Dear colleague,

For your contact of 10 nm of TiSi$_2$ on heavily doped Si:P, I treat the silicide as a resistive sheet and derive the resistance between the edge where the current enters the silicon and the opposite edge, where it leaves the silicide. The first derivation solves the circuit equations for the potentials. The second minimises the Joule heat over the possible current distributions.

\subsection*{The model and the result}

The contact covers $0\le x\le L$ and has width $W$. The semiconductor beneath it has sheet resistance $R_s$, and the silicide, which I call the metal, has sheet resistance $R_m$. Each layer has a single potential at each $x$, written $V_s(x)$ and $V_m(x)$. The current density crossing from the semiconductor into the metal is $j=(V_s-V_m)/\rho_c$, which defines the contact resistivity $\rho_c$. The three parameters $R_s$, $R_m$ and $\rho_c$ are positive constants.

Let $I_s(x)$ and $I_m(x)$ be the currents along the two layers, counted positive towards increasing $x$. A steady current $I$ enters the semiconductor at $x=0$ and leaves the metal at $x=L$, and the other two layer ends carry no current:
\begin{equation}
I_s(0)=I,\qquad I_m(0)=0,\qquad I_s(L)=0,\qquad I_m(L)=I.
\label{eq:ends}
\end{equation}
Charge conservation gives $I_s+I_m=I$ at every $x$. The resistance is defined between the points of entry and exit,
\begin{equation}
R=\frac{V_s(0)-V_m(L)}{I}.
\label{eq:def}
\end{equation}
I abbreviate the sum of the sheet resistances, the transfer length and the reduced contact length as
\begin{equation}
S=R_s+R_m,\qquad \lambda=\sqrt{\frac{\rho_c}{R_s+R_m}},\qquad \ell=\frac{L}{\lambda}.
\end{equation}
The result to be proved is
\begin{equation}
WR=\frac{R_sR_m}{R_s+R_m}\,L+\frac{\lambda}{R_s+R_m}
\left[(R_s^2+R_m^2)\coth\frac{L}{\lambda}+\frac{2R_sR_m}{\sinh(L/\lambda)}\right].
\label{eq:result}
\end{equation}

\subsection*{First route: the circuit equations}

A slice of length $dx$ has resistance $R_s\,dx/W$ in the semiconductor and $R_m\,dx/W$ in the metal. With a prime for $d/dx$, Ohm's law in the two layers reads
\begin{equation}
V_s'=-\frac{R_s}{W}I_s,\qquad V_m'=-\frac{R_m}{W}I_m.
\label{eq:ohm}
\end{equation}
The same slice passes a current $jW\,dx$ from the semiconductor to the metal. In terms of the interface voltage $u=V_s-V_m$,
\begin{equation}
I_s'=-\frac{W}{\rho_c}u,\qquad I_m'=\frac{W}{\rho_c}u.
\label{eq:leak}
\end{equation}

These four equations separate if we use $u$ together with the weighted mean potential $\Phi=(R_mV_s+R_sV_m)/S$. The original potentials are recovered as
\begin{equation}
V_s=\Phi+\frac{R_s}{S}u,\qquad V_m=\Phi-\frac{R_m}{S}u.
\label{eq:back}
\end{equation}
The weights are chosen so that the slope of $\Phi$ depends on the total current and not on its division between the layers. Indeed, \eqref{eq:ohm} gives
\begin{equation}
\Phi'=-\frac{R_sR_m}{SW}(I_s+I_m)=-\frac{R_sR_m}{S}\,\frac{I}{W}.
\end{equation}
Thus $\Phi$ falls linearly, as it would along the two sheets connected in parallel. Integrating from $0$ to $L$ and using \eqref{eq:back} at the two terminals, we find
\begin{equation}
V_s(0)-V_m(L)=\frac{R_sR_m}{S}\,\frac{IL}{W}+\frac{R_s\,u(0)+R_m\,u(L)}{S}.
\label{eq:split}
\end{equation}

It remains to find the interface voltage at the two edges. Subtracting the two equations \eqref{eq:ohm} gives
\begin{equation}
u'=\frac{R_mI_m-R_sI_s}{W}.
\label{eq:slope}
\end{equation}
Differentiating once more and inserting \eqref{eq:leak} gives a closed equation for $u$, while \eqref{eq:slope} turns the terminal conditions \eqref{eq:ends} into conditions on its slope:
\begin{equation}
u''=\frac{S}{\rho_c}u=\frac{u}{\lambda^2},\qquad
u'(0)=-\frac{R_sI}{W},\qquad u'(L)=\frac{R_mI}{W}.
\label{eq:bvp}
\end{equation}

For $L>0$ the functions $\cosh[(L-x)/\lambda]$ and $\cosh(x/\lambda)$ are independent solutions. The first has zero slope at $x=L$ and slope $-\lambda^{-1}\sinh\ell$ at $x=0$. The second has zero slope at $x=0$ and slope $\lambda^{-1}\sinh\ell$ at $x=L$. Each boundary condition therefore fixes one coefficient, and
\begin{equation}
u(x)=\frac{I\lambda}{W}\,
\frac{R_s\cosh[(L-x)/\lambda]+R_m\cosh(x/\lambda)}{\sinh\ell}.
\label{eq:u}
\end{equation}
The interface current density $u/\rho_c$ is thus a sum of two parts, one largest at the entry edge with weight $R_s$ and one largest at the exit edge with weight $R_m$. The edge values are
\begin{equation}
\begin{aligned}
u(0)&=\frac{I\lambda}{W}\left(R_s\coth\ell+\frac{R_m}{\sinh\ell}\right),\\
u(L)&=\frac{I\lambda}{W}\left(\frac{R_s}{\sinh\ell}+R_m\coth\ell\right).
\end{aligned}
\label{eq:edges}
\end{equation}
The combination needed in \eqref{eq:split} is then
\begin{equation}
R_s\,u(0)+R_m\,u(L)=\frac{I\lambda}{W}
\left[(R_s^2+R_m^2)\coth\ell+\frac{2R_sR_m}{\sinh\ell}\right].
\end{equation}
Inserting this in \eqref{eq:split} and multiplying by $W/I$ gives \eqref{eq:result}.

\subsection*{Second route: least dissipation}

Thomson's principle applies to a network of positive, linear resistances without internal sources. Among all current distributions that conserve charge and carry the prescribed terminal currents, the physical one produces the least Joule heat. That least heat equals the power $I^2R$ delivered at the terminals.

Write $I_s=If(x)$. Charge conservation then requires $I_m=I(1-f)$ and $j=-If'/W$, and \eqref{eq:ends} requires $f(0)=1$ and $f(L)=0$. The heat per unit length is $R_sI_s^2/W$ in the semiconductor, $R_mI_m^2/W$ in the metal and $\rho_cj^2W$ in the interface. The total heat is therefore $I^2E[f]/W$, and the principle states that
\begin{equation}
WR=\min_f E[f],\qquad
E[f]=\int_0^L\left[R_sf^2+R_m(1-f)^2+\rho_cf'^2\right]dx.
\label{eq:functional}
\end{equation}

With $\xi=x/L$, I split $f$ into the straight line $1-\xi$, which describes uniform transfer across the interface, and a remainder $h$ that vanishes at both ends. The remainder is expanded in sines:
\begin{equation}
f=1-\xi+h,\qquad h=\sum_{n=1}^{\infty}a_n\sin n\pi\xi.
\label{eq:series}
\end{equation}
The terminal conditions now hold for any coefficients $a_n$, which can be varied freely. The two sheet terms of the integrand become
\begin{equation}
R_s(1-\xi)^2+R_m\xi^2+2h\left[R_s(1-\xi)-R_m\xi\right]+Sh^2.
\label{eq:expand}
\end{equation}
The part without $h$ integrates to $SL/3$. For the part linear in $h$, integration by parts gives
\begin{equation}
\int_0^1(1-\xi)\sin n\pi\xi\,d\xi=\frac{1}{n\pi},\qquad
\int_0^1\xi\sin n\pi\xi\,d\xi=-\frac{(-1)^n}{n\pi},
\end{equation}
so that mode $n$ contributes $2Lb_na_n/(n\pi)$, where $b_n=R_s+(-1)^nR_m$. By the orthogonality of the sines, the last part of \eqref{eq:expand} integrates to $(SL/2)\sum a_n^2$.

In the interface term, $f'=-1/L+h'$. The cross term integrates to zero because $h$ vanishes at both ends. The orthogonality of the cosines in $h'$ leaves $\rho_c/L+(\rho_c/2L)\sum n^2\pi^2a_n^2$. Collecting all parts and using $\rho_c=SL^2/\ell^2$ inside the sum, we obtain
\begin{equation}
E=\frac{\rho_c}{L}+\frac{SL}{3}+\sum_{n=1}^{\infty}
\left[\frac{2Lb_n}{n\pi}a_n+\frac{SL}{2}\left(1+\frac{n^2\pi^2}{\ell^2}\right)a_n^2\right].
\label{eq:quadratic}
\end{equation}

Each coefficient appears in its own quadratic, whose curvature is positive. Completing the square puts the minimum at
\begin{equation}
a_n=-\frac{2b_n}{S}\,\frac{\ell^2}{n\pi(\ell^2+n^2\pi^2)},
\label{eq:an}
\end{equation}
and the value there, split into partial fractions, is
\begin{equation}
WR=\frac{\rho_c}{L}+\frac{SL}{3}-\frac{2L}{S}\sum_{n=1}^{\infty}b_n^2
\left[\frac{1}{n^2\pi^2}-\frac{1}{\ell^2+n^2\pi^2}\right].
\label{eq:sum}
\end{equation}

Since $b_n^2=R_s^2+R_m^2+2(-1)^nR_sR_m$, four absolutely convergent sums are needed. Two are Euler's sums,
\begin{equation}
\sum_{n=1}^{\infty}\frac{1}{n^2\pi^2}=\frac16,\qquad
\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2\pi^2}=-\frac1{12},
\end{equation}
and two are the Mittag-Leffler expansions of $\coth\ell$ and $1/\sinh\ell$,
\begin{equation}
\begin{aligned}
\sum_{n=1}^{\infty}\frac{1}{\ell^2+n^2\pi^2}&=\frac{\coth\ell}{2\ell}-\frac{1}{2\ell^2},\\
\sum_{n=1}^{\infty}\frac{(-1)^n}{\ell^2+n^2\pi^2}&=\frac{1}{2\ell\sinh\ell}-\frac{1}{2\ell^2}.
\end{aligned}
\end{equation}
Euler's sums combine with the term $SL/3$ to give
\begin{equation}
\frac{SL}{3}-\frac{L}{3S}\left(R_s^2+R_m^2-R_sR_m\right)=\frac{R_sR_m}{S}L.
\label{eq:partone}
\end{equation}
The other two sums combine with the term $\rho_c/L$ to give
\begin{equation}
\frac{\rho_c}{L}-\frac{SL}{\ell^2}+\frac{L}{S\ell}
\left[(R_s^2+R_m^2)\coth\ell+\frac{2R_sR_m}{\sinh\ell}\right].
\label{eq:parttwo}
\end{equation}
Here the first two terms cancel, and $L/\ell=\lambda$. The sum of \eqref{eq:partone} and \eqref{eq:parttwo} is again \eqref{eq:result}.

\subsection*{What each route assumes}

Both routes assume a steady current, ohmic sheets with no potential variation across their width or thickness, and an interface whose current is proportional to the local voltage. Both take the parameters to be independent of position and of current, and both use the terminal conditions \eqref{eq:ends}. The quantity $R_s$ belongs to the silicon under the silicide, and $R$ contains no resistance of leads outside $0\le x\le L$.

The first route assumes that the two potentials exist and obey Ohm's law in every slice. It uses the constancy of $R_s$ and $R_m$ to integrate $\Phi'$, but the interface law does not enter until \eqref{eq:bvp}. Equation \eqref{eq:split} therefore also holds for a nonlinear or nonuniform interface. A linear interface with constant $\rho_c$ is what turns the equation for $u$ into one with hyperbolic solutions.

Because this route yields the potentials, it also covers other positions of your voltage probes, provided that they draw no current. With the same current path and both probes at $x=0$, one on each layer, you would read $u(0)$ from \eqref{eq:edges} in place of the voltage in \eqref{eq:def}.

The second route assumes Thomson's principle, and so needs linear, positive resistances from its first step. It identifies $R$ through the delivered power, which requires the voltage to be taken between the current terminals. Its trial functions are continuous with square-integrable derivative, so that the series \eqref{eq:series} may be differentiated term by term in the mean-square sense. The coefficients \eqref{eq:an} are bounded by a constant times $n^{-3}$, so the minimiser belongs to this class.

Uniformity enters the second route after \eqref{eq:functional}, when the integrals are evaluated and the modes separate. Equation \eqref{eq:functional} itself holds for parameters that vary with $x$. For every $f$, raising any parameter anywhere cannot lower $E[f]$, and hence cannot lower its minimum. If your three parameters vary along the contact between positive bounds, $WR$ therefore lies between the values of \eqref{eq:result} for the three lower bounds and for the three upper bounds. Likewise, stopping the sum \eqref{eq:sum} after $N$ terms amounts to setting the remaining $a_n$ to zero, and gives an upper bound on $WR$.

The two routes are connected by the Euler--Lagrange equation of \eqref{eq:functional},
\begin{equation}
\rho_cf''=Sf-R_m.
\end{equation}
With $u=-\rho_cIf'/W$ this is \eqref{eq:slope}, the statement that the voltage drops around each small loop through both layers add to zero. The first route imposes that statement, and the second obtains it from the minimum. Their agreement thus checks the algebra, while the shared premises remain premises.

\subsection*{A model of your stack}

For the 10 nm film I assume a resistivity of 200~$\Omega$\,nm, which gives $R_m=20\ \Omega$ per square. I also assume $R_s=100\ \Omega$ per square and $\rho_c=1\ \Omega\,\mu\mathrm{m}^2$. The numbers that follow belong to this model and are not properties of TiSi$_2$ or Si:P.

The transfer length is 91.3 nm. For $L=200$ nm, equation \eqref{eq:result} gives $WR=12.13\ \Omega\,\mu\mathrm{m}$, of which the term proportional to $L$ supplies 3.33~$\Omega\,\mu$m. The series \eqref{eq:sum} stopped at $N=0$, 1, 2 and 4 gives 13.00, 12.29, 12.16 and 12.14~$\Omega\,\mu$m, which approach that value from above.

In the limit $R_m\to0$, equation \eqref{eq:result} reduces to the formula for an equipotential metal,
\begin{equation}
WR_{\mathrm{eq}}=\sqrt{\rho_cR_s}\,\coth\left(L\sqrt{R_s/\rho_c}\right),
\label{eq:ideal}
\end{equation}
which gives 10.37~$\Omega\,\mu$m for the model. By \eqref{eq:functional}, a positive $R_m$ raises the resistance above this limit, and both factors in \eqref{eq:ideal} increase with $\rho_c$. If you know $R_s$ and solve \eqref{eq:ideal} for $\rho_c$ from a resistance that obeys \eqref{eq:result}, you therefore obtain too large a value. For the model you would extract 1.31~$\Omega\,\mu\mathrm{m}^2$, which is 31\% above the assumed contact resistivity.

The full result passes through a minimum near $L=180$ nm and then rises with the slope of the two sheets in parallel, whereas $WR_{\mathrm{eq}}$ keeps falling towards $\sqrt{\rho_cR_s}=10\ \Omega\,\mu$m. The figure shows both against the contact length, together with the term of \eqref{eq:result} proportional to $L$, for $R_s=100\ \Omega$ and $R_m=20\ \Omega$ per square and $\rho_c=1\ \Omega\,\mu\mathrm{m}^2$. The equipotential formula is close for contacts shorter than $\lambda$, but it misses more of the resistance the longer you make the contact.

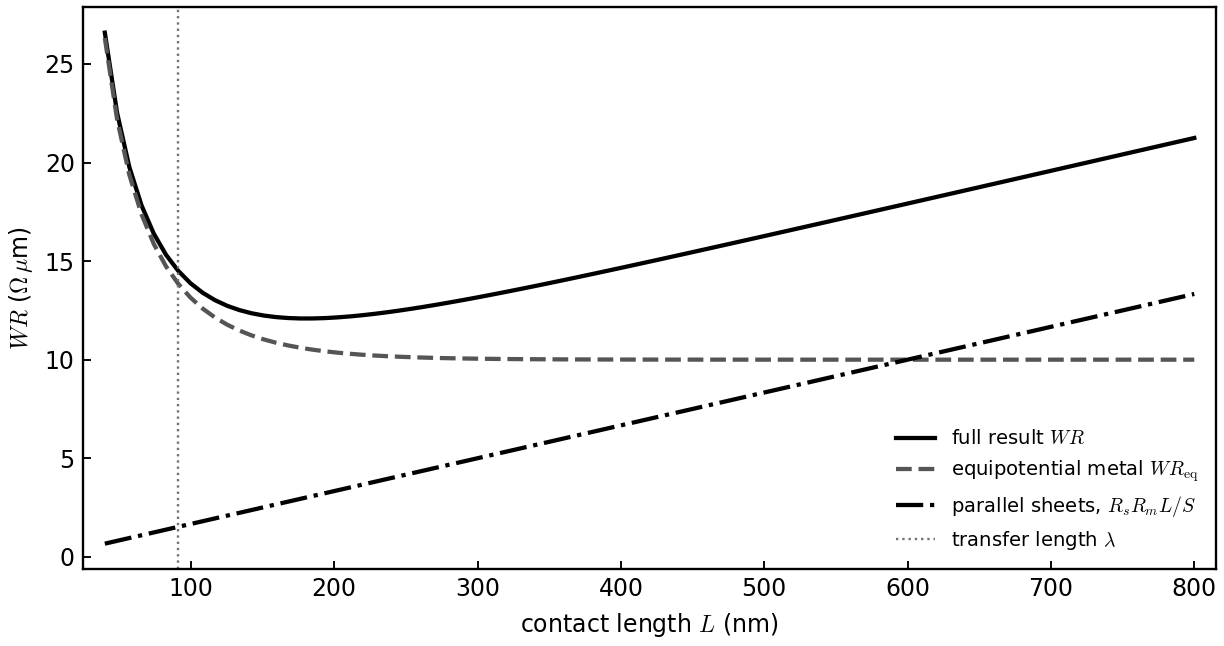

